# Nanotopography range of a filtered ripple

## The surface, the filter and the window

**Lecturer:** Let the height of a polished silicon wafer above a reference plane be a long straight ripple,

$$z(x,y)=A\cos(kx+\varphi),\qquad k=\frac{2\pi}{L},\tag{1}$$

with amplitude $A>0$, wavelength $L$ and any phase $\varphi$. The crests run along $y$, and we take (1) to hold on the whole plane. The amplitude is measured from the mean level to a crest, so the unfiltered surface spans twice the amplitude. The nanotopography map $w$ is what remains after a Gaussian-weighted local average $\bar z$ has been subtracted:

$$w=z-\bar z,\qquad \bar z(x,y)=\iint G(\xi,\eta)\,z(x-\xi,y-\eta)\,d\xi\,d\eta,\qquad G=\frac{e^{-(\xi^2+\eta^2)/2\sigma^2}}{2\pi\sigma^2}.\tag{2}$$

The integral extends over the whole plane, and the kernel $G$ has unit weight. The passage from $z$ to $w$ is the Gaussian high-pass filter.

**Student:** That filter has a width $\sigma$, but the one I am given has a 50 percent cutoff wavelength $L_c$. Does that mean half the amplitude or half the power?

**Lecturer:** Half the amplitude: we choose $\sigma$ so that a ripple of wavelength $L_c$ appears in $w$ with amplitude $A/2$. Now lay a closed disc of diameter $d>0$ on the map. Its peak-to-valley value is the highest $w$ in the disc minus the lowest, with no plane fitted or subtracted inside the disc. The range $P$ is the largest peak-to-valley value over all positions of the disc. The claim is

$$P=2\left[1-2^{-(L_c/L)^2}\right]AS,\qquad S=\begin{cases}\sin(\pi d/L), & d<L/2,\\ 1, & d\ge L/2.\end{cases}\tag{3}$$

**Student:** Then there are two things to prove, the bracket and the factor $S$. A second derivation that borrows either from the first is not independent.

**Lecturer:** Each route will start from (1) and (2) and find both factors for itself.

## First route: the convolution integral and pairs of points

**Lecturer:** Put (1) into (2). The ripple does not depend on $y$, so the integral over $\eta$ supplies a factor $\sqrt{2\pi}\,\sigma$. In what remains, use

$$\cos\bigl(k(x-\xi)+\varphi\bigr)=\cos(kx+\varphi)\cos k\xi+\sin(kx+\varphi)\sin k\xi .$$

The second term is odd in $\xi$ and the kernel is even, so that term integrates to zero. The average is therefore the ripple itself times a number:

$$\bar z=Tz,\qquad T=\frac{1}{\sqrt{2\pi}\,\sigma}\int_{-\infty}^{\infty}e^{-\xi^2/2\sigma^2}\cos k\xi\,d\xi .\tag{4}$$

**Student:** The whole dependence on wavelength sits in that integral. How do you evaluate it without quoting the answer?

**Lecturer:** Expand the cosine and use the moments of the Gaussian. Write $\langle\cdot\rangle$ for the average with the normalized weight in (4). Integration by parts gives $\langle\xi^{2n}\rangle=(2n-1)\sigma^2\langle\xi^{2n-2}\rangle$ for $n\ge1$. Starting from $\langle1\rangle=1$, this yields $\langle\xi^{2n}\rangle=(2n)!\,\sigma^{2n}/(2^n n!)$. Hence

$$T=\sum_{n=0}^{\infty}\frac{(-1)^nk^{2n}}{(2n)!}\langle\xi^{2n}\rangle=\sum_{n=0}^{\infty}\frac{1}{n!}\left(-\frac{k^2\sigma^2}{2}\right)^n=e^{-k^2\sigma^2/2}.\tag{5}$$

**Student:** You exchanged an infinite sum with an integral over an infinite range.

**Lecturer:** Every partial sum of the cosine series is bounded in magnitude by $\cosh k\xi$, which is integrable against the Gaussian. The dominated convergence theorem then allows the exchange.

Next impose the cutoff. The map is $w=(1-T)z$, so half the amplitude survives when $T=1/2$. At $k=2\pi/L_c$ this reads $2\pi^2\sigma^2/L_c^2=\ln2$, or

$$\sigma=\frac{L_c}{\pi}\sqrt{\frac{\ln2}{2}}.\tag{6}$$

With this width the exponent in (5) is $-(L_c/L)^2\ln2$, and the map is

$$w=B\cos(kx+\varphi),\qquad B=A\left[1-2^{-(L_c/L)^2}\right].\tag{7}$$

It has the wavelength and phase of the original ripple, and $0<B<A$.

**Student:** Then its peak-to-valley value is $2B$. Why should the window matter?

**Lecturer:** To show $2B$, the disc must hold a point of a crest and a point of a trough, and those are at least $L/2$ apart. For a general disc, note that its peak-to-valley value is the largest height difference between two of its points. Two points of the disc are at most $d$ apart. Conversely, two points at most $d$ apart both lie in the disc centered on their midpoint. So $P$ is the largest height difference among all pairs of points in the plane separated by at most $d$.

Call the $x$ coordinates of such a pair $m+s/2$ and $m-s/2$. Then $0\le s\le d$, and every $s$ in that interval occurs, because the two points may share the same $y$. The difference of two cosines gives

$$w(m+s/2)-w(m-s/2)=-2B\sin(km+\varphi)\,\sin\frac{\pi s}{L}.\tag{8}$$

The position $m$ and the separation $s$ stand in separate factors, and we may choose them independently. The first sine has magnitude one when $\cos(km+\varphi)=0$, that is, when the midpoint lies on a zero crossing of the map. This leaves

$$P=2B\max_{0\le s\le d}\left|\sin\frac{\pi s}{L}\right|.\tag{9}$$

For $d<L/2$ the sine rises throughout the interval, so its maximum is at $s=d$. For $d\ge L/2$ the separation $s=L/2$ is allowed, and the sine reaches one. With $B$ from (7), that is (3).

**Student:** Why can't I keep $\sin(\pi d/L)$ for the larger windows too?

**Lecturer:** By (8), $2B\sin(\pi d/L)$ compares the two ends of the diameter that lies across the ripple. Once $d$ exceeds $L/2$, a disc centered on a zero crossing has the crest and the trough in its interior, and the ends are no longer the extremes. At $d=L$ your expression would give zero for a disc that holds a full period. The two branches of (3) join at $d=L/2$ with the same value and with zero slope in $d$.

**Student:** I would still have centered the window on a crest, where the height is greatest.

**Lecturer:** For $d\le L$ that disc has the height $B$ at its center and its lowest height, $B\cos(\pi d/L)$, on its rim. Its peak-to-valley value is

$$P_{\text{crest}}=B\left[1-\cos\frac{\pi d}{L}\right].$$

For $d\le L/2$ the half-angle identity gives $P_{\text{crest}}/P=\frac{1}{2}\tan\left(\frac{\pi}{2}\frac{d}{L}\right)$, which is at most one half. In that range of diameters your placement misses at least half of $P$.

## Second route: diffusion and the shortest climb

**Lecturer:** Return to (1) and (2), and treat the width of the kernel as a variable. With $\tau=\sigma^2/2$ and $r^2=\xi^2+\eta^2$, the kernel is $G_\tau=e^{-r^2/4\tau}/(4\pi\tau)$. Two derivatives with respect to $\xi$ multiply it by $\xi^2/4\tau^2-1/2\tau$, and likewise for $\eta$. Adding the two and comparing with the derivative with respect to $\tau$ gives

$$\frac{\partial G_\tau}{\partial\tau}=\left(\frac{r^2}{4\tau^2}-\frac1\tau\right)G_\tau=\nabla^2G_\tau .\tag{10}$$

Let $u(x,y,\tau)$ be the average of $z$ with this kernel. Shift the integration variables so that $x$ and $y$ appear in the kernel instead of in $z$. We may differentiate under the integral, because $z$ is bounded and the derivatives of the kernel are polynomials times a Gaussian. As $\tau\to0$ the unit weight of the kernel concentrates at the origin, and since $z$ is continuous, $u$ tends to $z$. Thus

$$\frac{\partial u}{\partial\tau}=\nabla^2u,\qquad u(x,y,0)=A\cos(kx+\varphi).\tag{11}$$

**Student:** That is the diffusion equation, but nothing on my wafer is diffusing. What is $\tau$?

**Lecturer:** It labels the width of the average and has the dimension of an area. The filter corresponds to one particular value, $\tau_c$, which the cutoff will fix. To solve (11), try $u=a(\tau)\cos(kx+\varphi)$. The equation reduces to $da/d\tau=-k^2a$ with $a(0)=A$, so

$$u=Ae^{-k^2\tau}\cos(kx+\varphi).$$

**Student:** You have guessed one solution. Why should it be the same function as the average in (2)?

**Lecturer:** The uniqueness theorem for the diffusion equation says that two bounded solutions on the plane, continuous down to $\tau=0$ and equal there, coincide. The trial solution is bounded by $A$ for $\tau\ge0$. The average is bounded by $A$ as well, since its kernel is positive and has unit weight. They are therefore the same function.

The map $w=z-u$ at $\tau=\tau_c$ has amplitude $A(1-e^{-k^2\tau_c})$. With $k_c=2\pi/L_c$, the cutoff condition is $e^{-k_c^2\tau_c}=1/2$. For any other wavelength,

$$e^{-k^2\tau_c}=\left(e^{-k_c^2\tau_c}\right)^{k^2/k_c^2}=2^{-(L_c/L)^2},\qquad B=A\left[1-2^{-(L_c/L)^2}\right].\tag{12}$$

The same condition gives $\tau_c=L_c^2\ln2/4\pi^2$, and $\sigma^2=2\tau_c$ then reproduces (6).

**Student:** That settles the bracket. Now find $S$ without the identity (8).

**Lecturer:** Turn the question round: what is the shortest horizontal distance over which the map can change by a given height $h$, with $0<h\le2B$? For a sinusoid of amplitude $B$ and wavenumber $k$, the slope is tied to the height by

$$\left(\frac{dw}{dx}\right)^2+k^2w^2=k^2B^2.\tag{13}$$

On a flank between a trough and the next crest, $w$ is monotonic, and a height step $dw$ takes a horizontal run $dw/(k\sqrt{B^2-w^2})$. The climb from $c-h/2$ to $c+h/2$, where $c$ is the middle height and $|c|\le B-h/2$, takes the run

$$D(c,h)=\int_{c-h/2}^{c+h/2}\frac{dw}{k\sqrt{B^2-w^2}}=\frac1k\left[\arcsin\frac{c+h/2}{B}-\arcsin\frac{c-h/2}{B}\right].\tag{14}$$

**Student:** That assumes both points lie on one flank and at the same $y$. Could two points on different flanks be closer?

**Lecturer:** Their distance is at least their separation along $x$, so follow the profile along $x$ from the lower point toward the higher one. Mark the first place where it reaches $c+h/2$, and the last place before that where it equals $c-h/2$. Between the marks the height lies strictly between $-B$ and $B$, so by (13) the slope does not vanish. That stretch belongs to a single flank and has length $D(c,h)$. The two points are therefore at least $D(c,h)$ apart.

It remains to choose the middle height. For $h<2B$ and $|c|<B-h/2$,

$$\frac{\partial D}{\partial c}=\frac1k\left[\frac{1}{\sqrt{B^2-(c+h/2)^2}}-\frac{1}{\sqrt{B^2-(c-h/2)^2}}\right].\tag{15}$$

**Student:** This vanishes at $c=0$, but a stationary point could be a maximum.

**Lecturer:** The two squares under the roots differ by $(c+h/2)^2-(c-h/2)^2=2ch$, so the derivative has the sign of $c$. The run falls until $c=0$ and rises afterward, which makes $c=0$ the global minimum. For $h=2B$ the condition $|c|\le B-h/2$ forces $c=0$ directly. In both cases the shortest climb is

$$D_{\min}(h)=\frac{L}{\pi}\arcsin\frac{h}{2B}.\tag{16}$$

If $D_{\min}(h)\le d$, a disc with its diameter laid along that climb contains the height difference $h$. If $D_{\min}(h)>d$, no two points of any disc are far enough apart to differ by $h$. So $P$ is the largest $h$ with $D_{\min}(h)\le d$.

As $h$ grows from zero to $2B$, the function (16) increases from zero to $L/2$. For $d<L/2$ the largest $h$ solves $D_{\min}(h)=d$, which gives $P=2B\sin(\pi d/L)$. For $d\ge L/2$ every $h$ up to $2B$ fits, and the map has no larger height difference, so $P=2B$. With $B$ from (12), that is (3) again.

## The polishing ripple in numbers

**Student:** Take a polishing ripple of wavelength 30 mm and a cutoff of 20 mm. The ripple is longer than the cutoff, so shouldn't the high-pass filter remove it?

**Lecturer:** The kernel width (6) is 3.75 mm. The local average reproduces a fraction 0.735 of the ripple, so 26.5 percent of the amplitude remains in the map. Give the model ripple an assumed amplitude of 40 nm. Then $B$ is 10.6 nm, and the model has these peak-to-valley values:

| Diameter $d$ (mm) | Factor $S$ | Range $P$ (nm) | $P_{\text{crest}}$ (nm) |
|---|---|---|---|
| 2 | 0.208 | 4.41 | 0.232 |
| 10 | 0.866 | 18.4 | 5.30 |
| 15 | 1.000 | 21.2 | 10.6 |
| 25 | 1.000 | 21.2 | 19.8 |

The third window spans half a wavelength, so enlarging it to the fourth leaves $P$ unchanged. Because $P$ is proportional to $A$, (3) also converts a limit on the range into a limit on the amplitude. A given limit of 10 nm in the 10 mm window allows an amplitude of at most 21.8 nm at this wavelength.

The peak-to-valley value of the model ripple is plotted against the diameter $d$, with $A$ = 40 nm, $L$ = 30 mm and $L_c$ = 20 mm held fixed. The range $P$ rises linearly at first and levels off at $2B$ = 21.2 nm when $d$ reaches $L/2$ = 15 mm. A disc centered on a crest shows only half of $P$ at that diameter, and it catches up only as $d$ approaches a full wavelength.

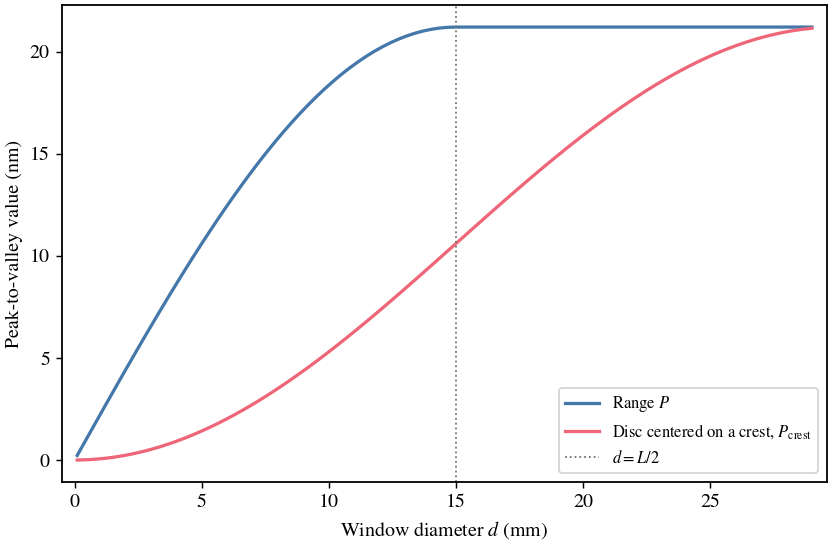

**Student:** How fast does the range fall if I make the ripple still longer at the same amplitude?

**Lecturer:** Apply $1-e^{-t}\le t$ to the bracket, with $t=(L_c/L)^2\ln2$, and use $S\le\pi d/L$. The result is

$$P\le 2\pi\ln2\,\frac{A\,L_c^2\,d}{L^3}.$$

The ratio of the two sides tends to one as $L\to\infty$ at fixed $L_c$ and $d$. In that limit the range falls as $L^{-3}$, with two powers coming from the filter and one from the window.

## What each route assumes

**Student:** The routes agree, but they could share a premise that my wafer violates. What do they have in common?

**Lecturer:** Both take a single sinusoid with straight crests on the whole plane. Both use the untruncated kernel (2), applied once and before the window, with the cutoff defined by half amplitude. Both let the disc take any position on a continuous map and subtract no plane inside it. Neither uses a small amplitude, an ordering of $L$ and $L_c$, or any material property of silicon.

**Student:** And what is particular to the first route?

**Lecturer:** Its filter step needs a linear average that is the same at every position, with a kernel even in $\xi$. The Gaussian shape enters afterward, through the moments in (5). For any other absolutely integrable kernel even in $\xi$, the same argument gives $\bar z=Tz$ with $T=\iint G\cos k\xi\,d\xi\,d\eta$, and hence $P=2\left|1-T\right|AS$.

Its window step needs the sinusoidal form of the map, which makes (8) factorize. From the disc it takes the fact that the separations along $x$ fill the interval from zero to $d$. Any closed convex window of width $d$ along $x$, moved without rotation, has that property and gives the same range. A square of side 10 mm with one side along the crests thus gives 18.4 nm for the model ripple, as the disc does. With its diagonal along $x$, its width grows by $\sqrt2$ and it gives 21.1 nm.

**Student:** Does the second route need less?

**Lecturer:** Its filter step needs the Gaussian from the outset, because (10) is a property of that family of kernels. It also needs a bounded, continuous surface, so that the uniqueness theorem applies. In exchange, it never evaluates the integral in (4).

Its window step needs the magnitude of the slope to be a function of height, $v(w)$. Suppose a periodic map swings between $-B$ and $B$, with $v$ even, positive between those levels and strictly decreasing in $|w|$. Then (15) becomes $\partial D/\partial c=1/v(c+h/2)-1/v(c-h/2)$, which still has the sign of $c$. The shortest climb is again centered on the zero level. The sinusoid enters through the particular $v$ in (13), which produces the arcsine in (16).

**Student:** Suppose my window centers are confined to a grid. Then I may never land on a zero crossing.

**Lecturer:** Let the grid have pitch $p<L/2$ along $x$, with the map still continuous. Some center lies within $p/2$ of a zero crossing, and there the first sine in (8) has magnitude at least $\cos(\pi p/L)$. The largest value you find lies between $P\cos(\pi p/L)$ and $P$. For a pitch of 1 mm and our wavelength, it is at least 99.4 percent of $P$.

**Student:** And a wafer has an edge, whereas both routes integrate over the whole plane.

**Lecturer:** Suppose the surface supplied to the filter equals (1) within a distance $\rho$ of every point of the window. Elsewhere, including any continuation beyond the edge, let it differ from (1) by at most $M$. The weight of the kernel outside the radius $\rho$ is

$$\int_\rho^\infty\frac{e^{-r^2/2\sigma^2}}{2\pi\sigma^2}\,2\pi r\,dr=e^{-\rho^2/2\sigma^2}.$$

Each height in the window then changes by at most $M$ times this weight. The peak-to-valley value is a difference of two heights, so it changes by at most twice $Me^{-\rho^2/2\sigma^2}$. Take a margin $\rho$ of 20 mm and an assumed bound $M$ of 1000 nm. A window that has this margin and is centered on a zero crossing of the model ripple gives the range (3) to within 0.0013 nm.